# The optimal importance-sampling density

## 1. The estimator and its variance

Let $f$ be a real measurable function on the real line, and define

$$I=\int f\,dx,\qquad A=\int |f|\,dx,\qquad 0<A<\infty .$$

Integrals without limits run over the whole line, and $S$ is the set on which $f\neq0$. Functions that differ on a set of zero length count as equal. Call a density $p$ **admissible** if $p\ge0$, $\int p\,dx=1$ and $p>0$ on $S$.

Draw $N$ independent points $x_i$ from an admissible $p$. Give each point the weight $w=f/p$ if it lies in $S$ and $w=0$ otherwise. The importance-sampling estimator is

$$\hat I_N=\frac1N\sum_{i=1}^N w(x_i).$$

> **Predict.** Which of the averages $\langle w\rangle$ and $\langle w^2\rangle$ depends on the choice of $p$?

Averaging supplies one factor of $p$, which cancels the denominator of $w$ but leaves one power in the denominator of $w^2$:

$$\langle w\rangle=\int_S f\,dx=I,\qquad \langle w^2\rangle=\int_S\frac{f^2}{p}\,dx\equiv M[p].$$

The estimator is therefore unbiased for every admissible $p$. Independent weights have zero covariance, so the variance of their sum is $N$ times the variance of one weight. Dividing by $N^2$ gives

$$\operatorname{Var}\hat I_N=\frac{v[p]}{N},\qquad v[p]=M[p]-I^2. \tag{1}$$

If $M[p]$ is infinite, so is the variance. Since $I$ does not depend on $p$, the task is to minimise $M[p]$ over the admissible densities.

## 2. First derivation: the Cauchy–Schwarz inequality

For real, square-integrable functions $g_1$ and $g_2$ on $S$, with $g_2$ not the zero function, the Cauchy–Schwarz inequality states

$$\left(\int_S g_1g_2\,dx\right)^2\le\int_S g_1^2\,dx\int_S g_2^2\,dx .$$

Equality holds if and only if $g_1=c\,g_2$ for a constant $c$.

> **Predict.** Choose $g_1$ and $g_2$ so that one factor on the right is $M[p]$ and the left side does not contain $p$.

Suppose that $M[p]$ is finite, and take $g_1=|f|/\sqrt p$ and $g_2=\sqrt p$. Both are square-integrable on $S$, and their product is $|f|$. Write $P_S=\int_S p\,dx$ for the probability that a point lands in $S$. Because $P_S\le1$,

$$A^2\le M[p]\,P_S\le M[p]. \tag{2}$$

A density with infinite $M[p]$ also satisfies $M[p]\ge A^2$, so this bound covers all admissible densities. Taking $f$ in place of $|f|$ would give $M[p]\ge I^2$, which is no stronger, since $|I|\le A$.

> **Predict.** The chain (2) contains two inequalities. What does equality in each demand of $p$?

Equality in the first demands $|f|/\sqrt p=c\sqrt p$, that is, $|f|=c\,p$ on $S$. Equality in the second demands $P_S=1$, so that $p$ vanishes outside $S$. Integrating $|f|=c\,p$ over $S$ then gives $c=A$, and one candidate remains:

$$p_*(x)=\frac{|f(x)|}{A}. \tag{3}$$

This density is admissible, and it reaches the bound, because $M[p_*]=A\int|f|\,dx=A^2$. It is thus the unique minimiser, and (1) gives

$$\min_p\operatorname{Var}\hat I_N=\frac{\left(\int|f|\,dx\right)^2-I^2}{N}. \tag{4}$$

## 3. Second derivation: a Lagrange multiplier and pointwise minimisation

Start again from (1). The normalisation couples the values of $p$ at different points, since raising $p$ in one region requires lowering it in another. To remove the coupling, introduce a multiplier $\lambda>0$ and define

$$J[p]=M[p]+\lambda\left(\int p\,dx-1\right).$$

For an admissible density, $J[p]=M[p]$. Now let $p$ be any integrable, non-negative function that is positive on $S$, normalised or not. With $S^c$ the complement of $S$,

$$J[p]=\int_S\left(\frac{f^2}{p}+\lambda p\right)dx+\lambda\int_{S^c}p\,dx-\lambda .$$

> **Predict.** No derivative of $p$ appears, so each point can be treated separately. Which value of $p$ is best at a point of $S$, and which at a point outside it?

Outside $S$ the integrand $\lambda p$ is least at $p=0$. At a point of $S$, call the value of the density $s>0$ and consider

$$\ell(s)=\frac{f^2}{s}+\lambda s,\qquad \ell'(s)=-\frac{f^2}{s^2}+\lambda,\qquad \ell''(s)=\frac{2f^2}{s^3}>0 .$$

The function $\ell$ is strictly convex, so its stationary point $s=|f|/\sqrt\lambda$ is its unique global minimum. There $\ell=2\sqrt\lambda\,|f|$. The function that minimises $J$ is therefore

$$p_\lambda=\frac{|f|}{\sqrt\lambda},$$

a formula that also gives the required zero outside $S$. Integrating the pointwise minima shows that, for every admissible $p$ and every $\lambda>0$,

$$M[p]=J[p]\ge J[p_\lambda]=2\sqrt\lambda\,A-\lambda=A^2-\left(\sqrt\lambda-A\right)^2 .$$

> **Predict.** One value of $\lambda$ normalises $p_\lambda$, and one makes this lower bound largest. Are they the same?

They are. The integral of $p_\lambda$ is $A/\sqrt\lambda$, which equals one at $\lambda=A^2$, and the subtracted square vanishes at that same value. With this multiplier, $p_\lambda=|f|/A$ is admissible and has $M=J=A^2$. No admissible density has a smaller $M$, so the minimum variance is $(A^2-I^2)/N$. This establishes (3) and (4) a second time.

The same route gives the cost of any other choice. The excess of $\ell$ over its minimum is

$$\ell(s)-2\sqrt\lambda\,|f|=\frac{\left(\sqrt\lambda\,s-|f|\right)^2}{s}.$$

Set $\lambda=A^2$, $s=p$ and $|f|=Ap_*$, so that the excess becomes $A^2(p-p_*)^2/p$. Outside $S$, wherever $p>0$, this expression equals the excess $A^2p$ found there. Integration yields

$$v[p]=A^2-I^2+A^2\chi^2[p],\qquad \chi^2[p]=\int_{p>0}\frac{(p-p_*)^2}{p}\,dx. \tag{5}$$

The last term is positive unless $p=p_*$, which proves uniqueness by this route. Because $p$ stands in the denominator, at a given value of $p_*$ a shortfall of $p$ costs more than an excess of the same size.

## 4. When the minimum is zero

Let $I_+$ be the integral of $f$ over the region where it is positive, and $I_-$ the integral of $|f|$ over the region where $f$ is negative. Then $A=I_++I_-$ and $I=I_+-I_-$.

> **Predict.** Which values can the weight take when the points are drawn from $p_*$?

The weight is $w=A\,\operatorname{sign}f$, so it is $+A$ or $-A$. Its variance is

$$v[p_*]=A^2-I^2=4I_+I_- . \tag{6}$$

The minimum vanishes if and only if $f$ has one sign. In that case every weight equals $I$, so evaluating a weight requires the very integral that is sought. Equation (5) supplies a target that can be pursued without knowing $I$: a density of known normalisation with small $\chi^2$.

## 5. What each route assumes

**Premises of both routes.**

- The points are independent and come from one fixed, normalised density. This removes the covariances in (1).
- The density is positive on $S$. If it vanished on a part $B$ of $S$, the mean weight would be $I-\int_B f\,dx$.
- The integrand is real and $0<A<\infty$, so that $p_*$ exists.
- The quantity minimised is the variance of $\hat I_N$ at fixed $N$, with no cost assigned to drawing a point.
- All admissible densities compete. Within a restricted family, such as the Gaussians, (4) remains a lower bound and is attained if and only if the family contains $p_*$.

**The first route** takes the Cauchy–Schwarz inequality and its equality condition as known. It needs square-integrable factors, which is why infinite $M[p]$ was treated separately. It takes no derivative and uses no multiplier.

**The second route** needs $M$ to be an integral of a function of the local value of $p$, and the constraint to be such an integral too. It uses strict convexity to turn a stationary point into a global minimum, and it needs a multiplier that normalises $p_\lambda$. It differentiates with respect to the number $s$, so it asks for no smoothness of $f$ or $p$ in $x$.

## 6. A Morse model of CO sampled from the harmonic Gaussian

Treat the vibration as classical, one-dimensional motion without rotation, at $T=$ 5000 K. The atomic masses are 12 amu and 16 amu, giving a reduced mass $\mu=$ 6.86 amu. For a bond displacement $x$ the potential is

$$V(x)=D\left(1-e^{-ax}\right)^2,$$

with an assumed depth $D=$ 11 eV and an assumed range parameter $a=$ 2.3 Å⁻¹. All numbers below belong to this model.

Integrating the Boltzmann factor over momentum and dividing by Planck's constant gives the partition function

$$q=\frac{\sqrt{2\pi\mu k_BT}}{h}\int e^{-V/k_BT}\,dx .$$

The harmonic potential $Da^2x^2$ has the same curvature at the minimum and the angular frequency $\omega=a\sqrt{2D/\mu}$. Its Boltzmann density is a Gaussian of standard deviation $\sigma=\sqrt{k_BT/(2Da^2)}$, and its partition function is $q_h=k_BT/\hbar\omega$. Define

$$u=\frac{x}{\sigma},\qquad \varepsilon=a\sigma,\qquad y(u)=\frac{1-e^{-\varepsilon u}}{\varepsilon},\qquad \phi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}} .$$

Here $\sigma=$ 0.0608 Å, $\varepsilon=$ 0.140 and $q_h=$ 1.62. In these variables $V/k_BT=y^2/2$, and $q/q_h$ is the integral of $\phi(y(u))$ over $u$.

> **Predict.** Does this integral converge on the whole line?

It diverges. As $u\to\infty$, $y$ tends to $1/\varepsilon$ and the integrand tends to the positive constant $\phi(1/\varepsilon)$. To satisfy $A<\infty$, define the bound molecule by a window $|u|\le L$. Set $f(u)=\phi(y(u))$ inside the window and $f=0$ outside, so that $I=q/q_h$.

Since $f\ge0$, the optimal density is $p_*=f/I$, the Morse Boltzmann density in the window, and its variance is zero. The harmonic Gaussian $p=\phi$ is admissible and gives, inside the window,

$$w=e^{(u^2-y^2)/2},\qquad M[\phi]=\frac{1}{\sqrt{2\pi}}\int_{-L}^{L}e^{u^2/2-y^2}\,du .$$

> **Predict.** When the window is widened, which grows faster, $I$ or $M[\phi]$?

The integrand of $I$ is at most $1/\sqrt{2\pi}$, so $I$ grows at most linearly with $L$. For $u>0$ we have $0<y<1/\varepsilon$, so the integrand of $M[\phi]$ exceeds $e^{-1/\varepsilon^2}e^{u^2/2}/\sqrt{2\pi}$. Hence $M[\phi]$ eventually outgrows every power of $L$. For $L=$ 8, the Gaussian falls below $p_*$ at the stretched edge $u=L$ of the window, which is the costly direction in (5).

> **Predict.** The integrand is Gaussian in $y$. How can Gaussian random numbers be turned into a density closer to $p_*$?

Draw $y$ from $\phi$ restricted to the interval from $y(-L)$ to $y(L)$, and set $u=-\ln(1-\varepsilon y)/\varepsilon$. The logarithm is defined because $y(L)<1/\varepsilon$. With $dy/du=e^{-\varepsilon u}$, the mapped density is

$$p_m(u)=\frac{f(u)\,e^{-\varepsilon u}}{C},\qquad C=\frac12\left[\operatorname{erf}\frac{y(L)}{\sqrt2}-\operatorname{erf}\frac{y(-L)}{\sqrt2}\right].$$

Its normalisation does not require $I$. Its weight is $Ce^{\varepsilon u}$, so $M[p_m]=C\int f\,e^{\varepsilon u}\,du$. Quadrature of these integrals gives the variances per sample:

| $L$ | $I=q/q_h$ | $v[\phi]$ | $v[p_m]$ |
|---|---|---|---|
| 4 | 1.01880 | 0.134 | 0.0224 |
| 6 | 1.02081 | 1.02 | 0.0233 |
| 8 | 1.02086 | 599 | 0.0233 |
| 10 | 1.02087 | 7.55 × 10⁷ | 0.0233 |

Widening the window from $L=$ 6 to $L=$ 10 changes $I$ by a fraction 6.0 × 10⁻⁵ and multiplies $v[\phi]$ by 7.4 × 10⁷. The mapped density has the smaller variance in every row.

The plot below shows both variances on a logarithmic scale as the window is widened at fixed $T=$ 5000 K, where $\varepsilon=$ 0.140. The variance $v[p_m]$ levels off near 0.0233, whereas $v[\phi]$ climbs ever more steeply and reaches 7.55 × 10⁷ at $L=$ 10. The stretched tail adds almost nothing to $I$ over this range, but the harmonic Gaussian samples it so rarely that its large weights dominate $v[\phi]$ in the wider windows.

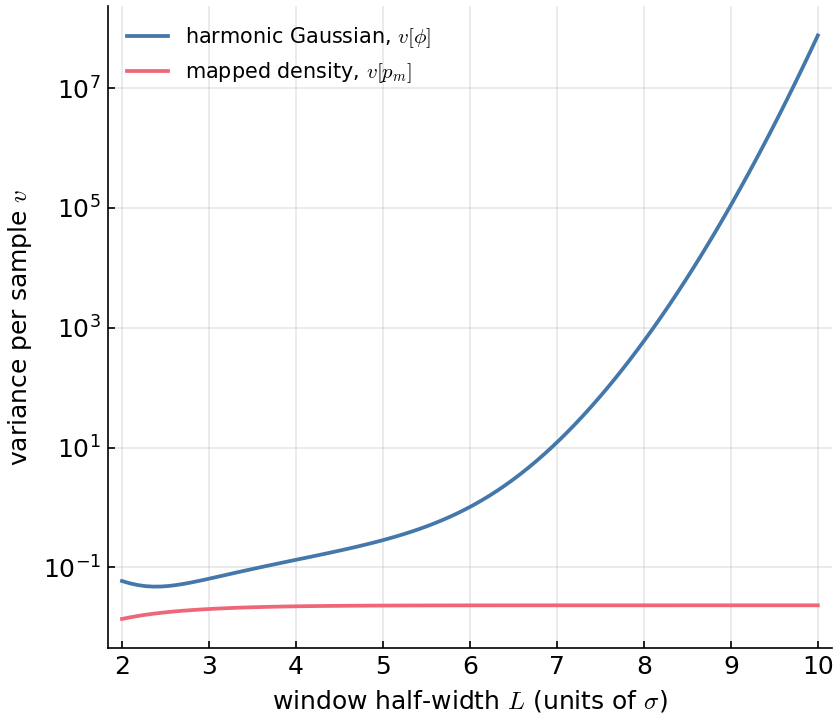

By (1), a relative standard error $\delta$ requires $N=v/(I\delta)^2$ points. For $L=$ 8, where $q=$ 1.651, reaching $\delta=$ 0.001 takes 5.7 × 10⁸ points from the harmonic Gaussian and 2.2 × 10⁴ from the mapped density.

> **Predict.** Suppose the integrand is the anharmonic difference $d=f-\phi$ inside the window and zero outside. Can any admissible density give zero variance?

None can. The inequality $1-e^{-t}<t$ for $t\neq0$ gives $0<y<u$ on the stretched side and $y<u<0$ on the compressed side. Thus $d$ is positive for $u>0$ and negative for $u<0$ within the window.

For $L=$ 8 its positive and negative parts have the integrals $I_+=$ 0.0686 and $I_-=$ 0.0478, and its net integral is 0.0209. The optimal density, proportional to $|d|$, gives weights of magnitude 0.116 with either sign. By (6), the least variance that this estimator can have for $d$ is 0.0131 divided by $N$.